# Scaling of the melting current with contact radius and heater resistance

In a hemispherical model of a mushroom phase-change cell, the contact radius $r_0$ and the thermal resistance $R_h$ of the heater path set the heat balance only through their product. The dome's own thermal resistance varies as $1/r_0$, and its ratio to $R_h$ decides how the Joule heat divides. The three solid curves in Fig. 1a are therefore one curve, displaced along the logarithmic axis. Each meets the dashed line at a different radius, but $r_0R_h$ is the same at all three crossings.

The share $f$ lost through the heater also fixes the current $I_m$ at which melting starts:

$$\frac{I_m}{r_0}=\frac{A}{1-f},$$

where $A$ is the level of the dotted line in Fig. 1b. An isotropic shrink, with $R_h\propto 1/r_0$, keeps $f$ constant and makes $I_m$ proportional to $r_0$. Shrinking the contact alone saves less: from 24 to 12 nm on the orange curve, $I_m/r_0$ rises from about 36 to 40 µA/nm, so the current falls to $0.5\times 40/36\approx 0.56$ of its initial value, not to half.

The same rule covers heaters that are not drawn. A 15 nm contact with $R_h=40$ K/µW has the same product as the teal curve at 30 nm. Its heat share can be read there in Fig. 1a; the ordinate at that radius in Fig. 1b, multiplied by 15 nm, gives a melting current of about 0.49 mA.

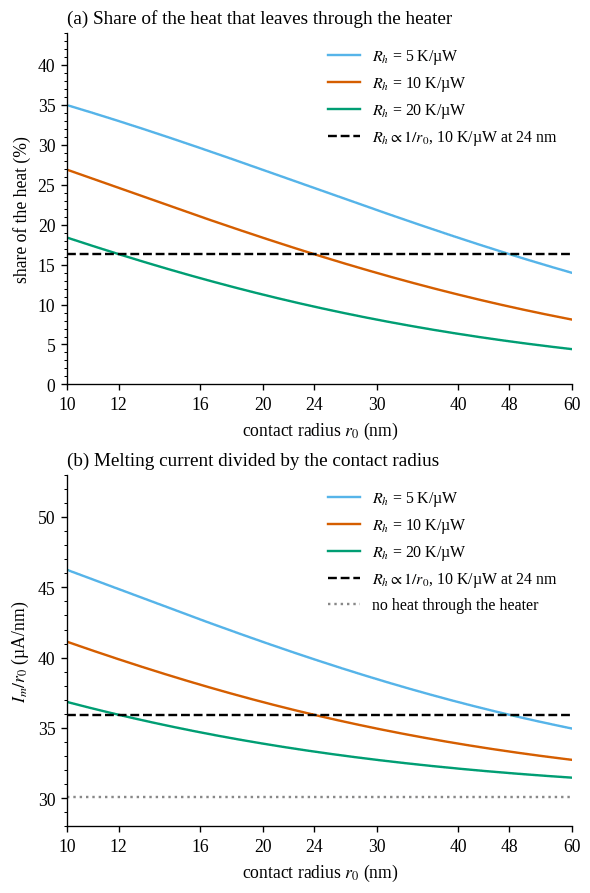

**Figure 1.** (a) Share of the Joule heat leaving through the heater and (b) melting current per contact radius, from the steady-state model. Solid: fixed $R_h$; dashed: $R_h\propto 1/r_0$; dotted: no heat through the heater. Constant resistivity (6.9 mΩ cm) and thermal conductivity (1.37 W/(m K)), of the order of Ge-Sb-Te values; ambient 300 K, melting point 877 K. Boundary thermal resistance is omitted; it would dominate for contacts of 8 nm and below.

Time and hardware: the run behind this took under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
